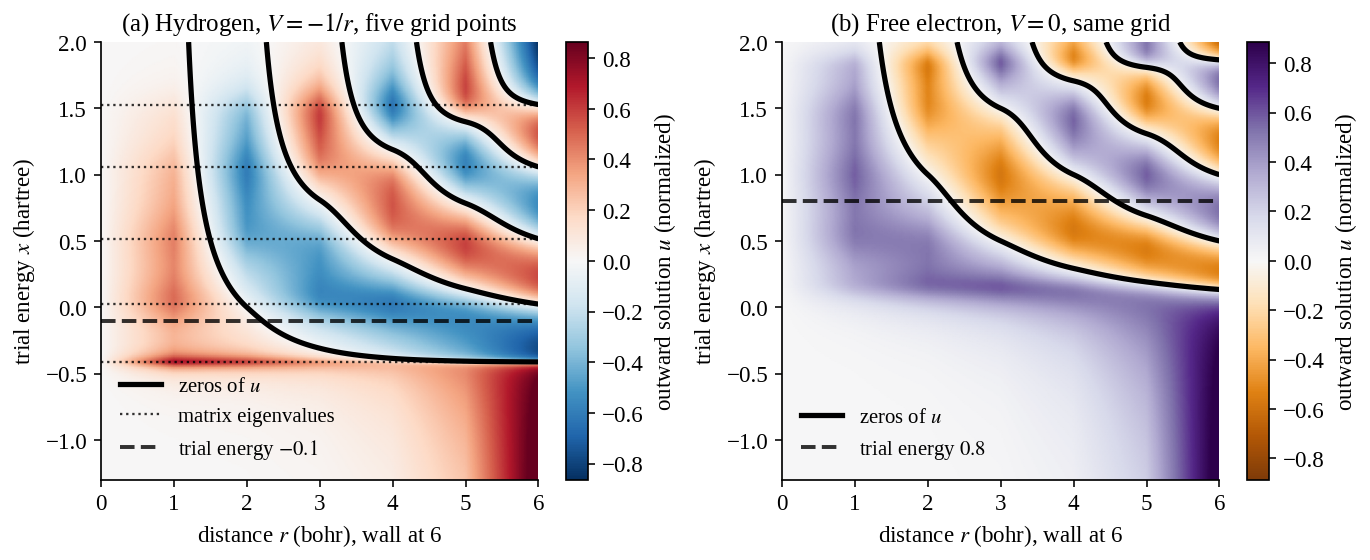

Both panels follow an s electron's radial function $u(r)$, started at the centre and stepped outward at a chosen energy $x$. The grid is coarse, with points 1 bohr apart, so the levels are only rough values for the real atom. A level exists where $u$ vanishes at the wall.

**1. In (a), how does the number of black curves crossed by the dashed line compare with the number of dotted levels below it?**

They are equal. Each black curve starts at the right edge, at a level, and moves inward as $x$ rises. Every level passed therefore leaves one zero inside the box.

**2. Panel (b) shows no levels. How many lie below 0.8 hartree?**

Count the crossings along the dashed line: two. To find the energies, follow those two curves down to the right edge.

**3. Move the free electron's wall from 6 to 3 bohr. What happens to its lowest level?**

The outward steps know nothing of the wall, so read the lowest black curve at $r=3$. It has the same height there as the second curve has at $r=6$. This is because the second state of the large box has its node in the middle, and each half is a ground state of the small box.

Divide this height by the lowest level at $r=6$, about 0.13 hartree, and you get a little under 4. Continuous space gives exactly 4, since the energy scales as $1/R^2$ for a wall at $R$. The coarse grid causes the shortfall.

**4. Does hydrogen pay the same price for that move? And how many of its levels lie below −0.1 hartree once the wall is at 3 bohr?**

In (a), the lowest curve rises by only about 0.1 hartree between $r=6$ and $r=3$, against nearly 0.4 in (b). The nucleus already holds the electron close, so the wall squeezes mainly the tail.

For the count, follow the dashed line only as far as $r=3$. It meets one zero, just beyond $r=2$ and so inside the new wall. One zero inside means one level below.